\section*{Focus drilling cannot move the contrast null of a three-beam grating}

Focus drilling exposes one resist plane while the wafer travels through a range of focus. For a grating image built from three coherent beams, a uniform travel rescales the fundamental of the image by one constant. The focus positions at which the fundamental vanishes therefore stay where they were, unless the constant itself is zero.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The mask is a one-dimensional grating, even about $x=0$, lit by an on-axis coherent plane wave of vacuum wavelength $\lambda$. All lengths refer to the wafer side, where the pitch is $p$ and the refractive index is 1.
\item The numerical aperture satisfies $\lambda/p<\mathrm{NA}<2\lambda/p$. Order $m$ travels at an angle with sine $m\lambda/p$, so the pupil passes orders $0$ and $\pm1$ and blocks the rest.
\item The field is scalar and the lens is free of aberrations. At best focus, $z=0$, the orders have real amplitudes $a_0$ and $a_1=a_{-1}$, both nonzero.
\item The time factor is $e^{-i\omega t}$, and $z$ increases along the direction of propagation.
\item The resist is a thin plane. During the exposure it moves at constant speed from $z-L/2$ to $z+L/2$ with $L>0$, without lateral motion and under constant source power. Thus $z$ denotes the centre of the travel.
\end{enumerate}

The term \emph{contrast null} means a focus position at which the image component of period $p$ vanishes. The component of period $p/2$ may survive there.

\subsection*{Step 1: the phase between the orders}

Write $g=2\pi/p$ and $k=2\pi/\lambda$. Orders $\pm1$ have transverse wave numbers $\pm g$, so both have the same axial wave number $\sqrt{k^2-g^2}$. Order 0 has axial wave number $k$. Over a distance $z$, orders $\pm1$ fall behind order 0 by the phase $\kappa z$, with
\begin{equation}
\kappa=k-\sqrt{k^2-g^2}
=\frac{2\pi}{\lambda}\left[1-\sqrt{1-\frac{\lambda^2}{p^2}}\,\right].
\label{eq:kappaexact}
\end{equation}
The paraxial premise keeps the first nonvanishing term in $\lambda/p$. Since $1-\sqrt{1-s^2}=s^2/2+O(s^4)$,
\begin{equation}
\kappa=\frac{2\pi}{\lambda}\,\frac{\lambda^2}{2p^2}=\frac{\pi\lambda}{p^2}.
\label{eq:kappa}
\end{equation}

\subsection*{Step 2: the image at one focus position}

The sum of the three orders is
\begin{equation}
E(x,z)=e^{ikz}\left[a_0+a_1e^{-i\kappa z}\left(e^{igx}+e^{-igx}\right)\right]
=e^{ikz}\left[a_0+2a_1e^{-i\kappa z}\cos gx\right].
\label{eq:field}
\end{equation}
The common factor $e^{ikz}$ drops out of the squared modulus:
\begin{equation}
I(x,z)=a_0^2+4a_0a_1\cos(\kappa z)\cos gx+4a_1^2\cos^2 gx.
\end{equation}
With $2\cos^2 gx=1+\cos 2gx$ this becomes
\begin{equation}
I(x,z)=\underbrace{a_0^2+2a_1^2}_{A_0}
+\underbrace{4a_0a_1\cos(\kappa z)}_{A_1(z)}\cos gx
+\underbrace{2a_1^2}_{A_2}\cos 2gx .
\label{eq:image}
\end{equation}

Each coefficient has a direct reading. The fundamental $A_1$ is the beat of order 0 with orders $\pm1$, and it carries their phase difference. The second harmonic $A_2$ is the beat of order $+1$ with order $-1$. These two share the same axial phase at every $z$, so $A_2$ does not depend on focus.

The fundamental vanishes where $\cos(\kappa z)=0$, which gives
\begin{equation}
z_m=\frac{(2m+1)\pi}{2\kappa}=\frac{(2m+1)p^2}{2\lambda},\qquad m\ \text{an integer}.
\label{eq:nulls}
\end{equation}

\subsection*{Step 3: from moving wafer to focus average}

The resist collects energy, so contributions from different moments add as intensities. Let the exposure last a time $T$. At constant speed $L/T$, a time element is $dt=(T/L)\,dz'$, where $z'$ is the momentary focus position. Dividing the accumulated dose by $T$ gives the mean image
\begin{equation}
\bar I(x,z)=\frac1L\int_{z-L/2}^{z+L/2}I(x,z')\,dz'.
\label{eq:average}
\end{equation}
The average acts on each coefficient of Eq.~\eqref{eq:image} separately, because $x$ stays fixed during the travel. The constants $A_0$ and $A_2$ are returned unchanged. For the fundamental,
\begin{align}
\frac1L\int_{z-L/2}^{z+L/2}\cos(\kappa z')\,dz'
&=\frac{\sin(\kappa z+\kappa L/2)-\sin(\kappa z-\kappa L/2)}{\kappa L}\nonumber\\
&=\frac{2\cos(\kappa z)\sin(\kappa L/2)}{\kappa L}.
\end{align}
The second line uses $\sin(\alpha+\beta)-\sin(\alpha-\beta)=2\cos\alpha\sin\beta$. Define
\begin{equation}
Q=\frac{\kappa L}{2}=\frac{\pi\lambda L}{2p^2},\qquad S=\frac{\sin Q}{Q}.
\label{eq:Q}
\end{equation}
The drilled image is then
\begin{equation}
\boxed{\;\bar I(x,z)=a_0^2+2a_1^2
+4a_0a_1\,S\cos\!\left(\frac{\pi\lambda z}{p^2}\right)\cos\frac{2\pi x}{p}
+2a_1^2\cos\frac{4\pi x}{p}\;}
\label{eq:result}
\end{equation}

\subsection*{Step 4: what happens to the nulls}

The drilled fundamental is $\bar A_1(z)=S\,A_1(z)$, and $S$ does not contain $z$. Two cases follow.

\begin{itemize}
\item If $\sin Q\neq0$, then $\bar A_1(z)=0$ exactly when $A_1(z)=0$. The nulls are the positions $z_m$ of Eq.~\eqref{eq:nulls}, for every such travel $L$.
\item If $Q=n\pi$ with $n=1,2,\dots$, that is $L=2np^2/\lambda$, then $S=0$ and the fundamental vanishes at every $z$. The original nulls remain nulls, but they are no longer isolated.
\end{itemize}

Symmetry explains the first case. About a null, the cosine is odd: $A_1(z_m+u)=-A_1(z_m-u)$. A uniform travel centred on $z_m$ gives equal weight to both sides, so their contributions cancel in pairs.

The factor $S$ also sets the strength of the fundamental. For $Q>0$,
\begin{equation}
|\sin Q|=\left|\int_0^Q\cos t\,dt\right|\le\int_0^Q|\cos t|\,dt<Q,
\end{equation}
so $|S|<1$. Drilling weakens the fundamental at every focus position outside the nulls. When $\sin Q\ne0$, its shape through focus is unchanged:
\begin{equation}
\frac{\bar A_1(z)}{\bar A_1(0)}=\cos(\kappa z)=\frac{A_1(z)}{A_1(0)}.
\end{equation}
A negative $S$, as for $\pi<Q<2\pi$, reverses the sign of the fundamental at every $z$ outside the nulls and again leaves the nulls in place.

At an isolated null the image still has structure. Equation~\eqref{eq:result} reduces to $A_0+A_2\cos2gx$, a pattern of period $p/2$ with extremes $A_0\pm A_2$. Its Michelson contrast is
\begin{equation}
C_{\rm null}=\frac{A_2}{A_0}=\frac{2a_1^2}{a_0^2+2a_1^2},
\label{eq:cnull}
\end{equation}
with or without drilling.

\subsection*{Which premises hold the null in place}

\paragraph{The paraxial form of $\kappa$ is not needed for this.} Step 3 uses a phase $\kappa z$ with constant $\kappa$. If the square root in Eq.~\eqref{eq:kappaexact} is kept, the nulls lie at $(2m+1)\pi/(2\kappa)$ with that value of $\kappa$, and the same integral shows that drilling leaves them there.

\paragraph{The choice of origin matters.} Suppose that $z_{\rm s}$ labels the start of the travel instead of its centre. Then $z=z_{\rm s}+L/2$, and the drilled fundamental is proportional to $S\cos[\kappa(z_{\rm s}+L/2)]$. The nulls appear at $z_{\rm s}=z_m-L/2$. This is a change of label, since the centre of the travel still sits at $z_m$.

\paragraph{Uniform weight matters.} Let the dose per unit travel be tilted, with weight
\begin{equation}
w(u)=\frac1L\left(1+\frac{2\eta u}{L}\right),\qquad -\frac L2\le u\le\frac L2,\quad |\eta|<1,
\end{equation}
where $u$ is measured from the centre. The weight is positive and integrates to 1. Expand $\cos[\kappa(z+u)]=\cos\kappa z\cos\kappa u-\sin\kappa z\sin\kappa u$. The even part of $w$ selects the first term and the odd part selects the second. Integration by parts of $u\sin\kappa u$ gives
\begin{equation}
\int_{-L/2}^{L/2}w(u)\cos[\kappa(z+u)]\,du
=S\cos\kappa z-\eta\,\frac{\sin Q-Q\cos Q}{Q^2}\,\sin\kappa z .
\label{eq:tilt}
\end{equation}
The function $\sin Q-Q\cos Q$ is zero at $Q=0$ and has derivative $Q\sin Q$, so it is positive for $0<Q\le\pi$. At an old null $\cos\kappa z=0$ and $|\sin\kappa z|=1$. For $\eta\neq0$ and $0<Q\le\pi$ the average there is nonzero, so the null has moved. The fixed null thus belongs to the uniform travel of premise 5, and not to every possible dose profile.

\subsection*{Numerical illustration: a g-line grating}

Take a model g-line exposure with an assumed wavelength of 436 nm and an assumed numerical aperture of 0.4. The pitch is 1600 nm and the travel is $L=$ 2000 nm. The sine for the first order is $\lambda/p=$ 0.273, and for the second it is 0.545. The aperture lies between them, as premise 2 requires.

Let the mask be an ideal thin grating with transmission 1 for $|x|<p/4$ and 0 over the rest of the period. Its Fourier coefficients are
\begin{equation}
a_0=\frac1p\int_{-p/4}^{p/4}dx=\frac12,\qquad
a_1=\frac1p\int_{-p/4}^{p/4}\cos\frac{2\pi x}{p}\,dx=\frac1\pi .
\end{equation}
Intensities are then in units of the intensity behind a fully open mask.

Equation~\eqref{eq:Q} gives $Q=$ 0.535 and $S=$ 0.953. The first null on the positive side is at $z_0=p^2/(2\lambda)=$ 2940 nm, before and after drilling. The coefficients at three focus positions are:

\begin{center}
\begin{tabular}{lccc}
\hline
Centre of travel $z$ & $A_1$, fixed focus & $\bar A_1$, drilled & $A_2$, both cases\\
\hline
0 & 0.637 & 0.607 & 0.203\\
1500 nm & 0.442 & 0.422 & 0.203\\
$z_0$ & 0 & 0 & 0.203\\
\hline
\end{tabular}
\end{center}

The drilled fundamental is lower by the factor $S$ in the first two rows and zero in the third. The pattern of period $p/2$ that remains at $z_0$ has contrast $C_{\rm null}=$ 0.448 from Eq.~\eqref{eq:cnull}. The shortest travel that would erase the fundamental at every focus is $2p^2/\lambda=$ 1.17 × 10⁴ nm. The chosen travel is shorter, so the null at $z_0$ is isolated and stays fixed.

Does a longer travel shift the nulls? The figure shows the fundamental against the centre of the travel, at fixed focus and for three travels $L$, with the wavelength held at 436 nm and the pitch at 1600 nm. The travel changes the height of the curve, and for the longest one also its sign, but all the curves cross zero at the same two positions, $z_{-1}=-z_0$ and $z_0$.

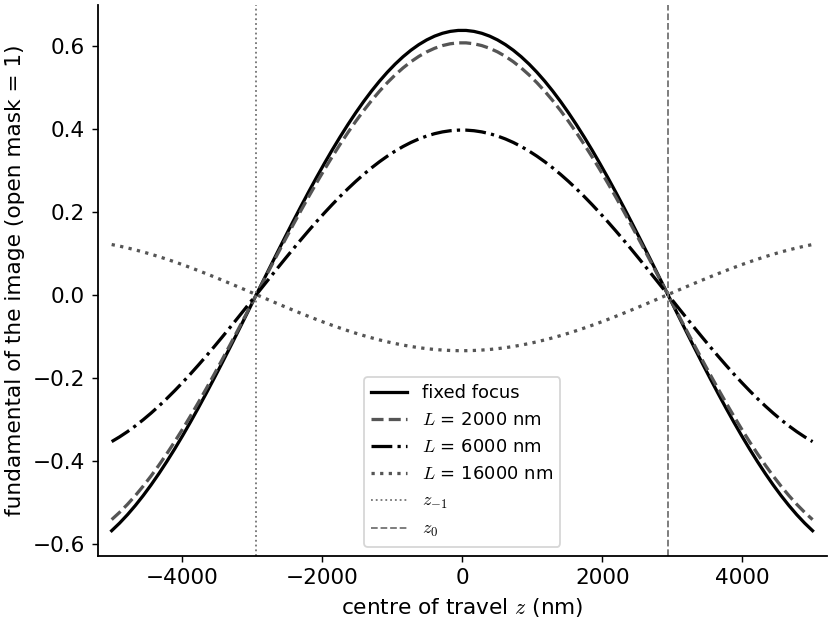

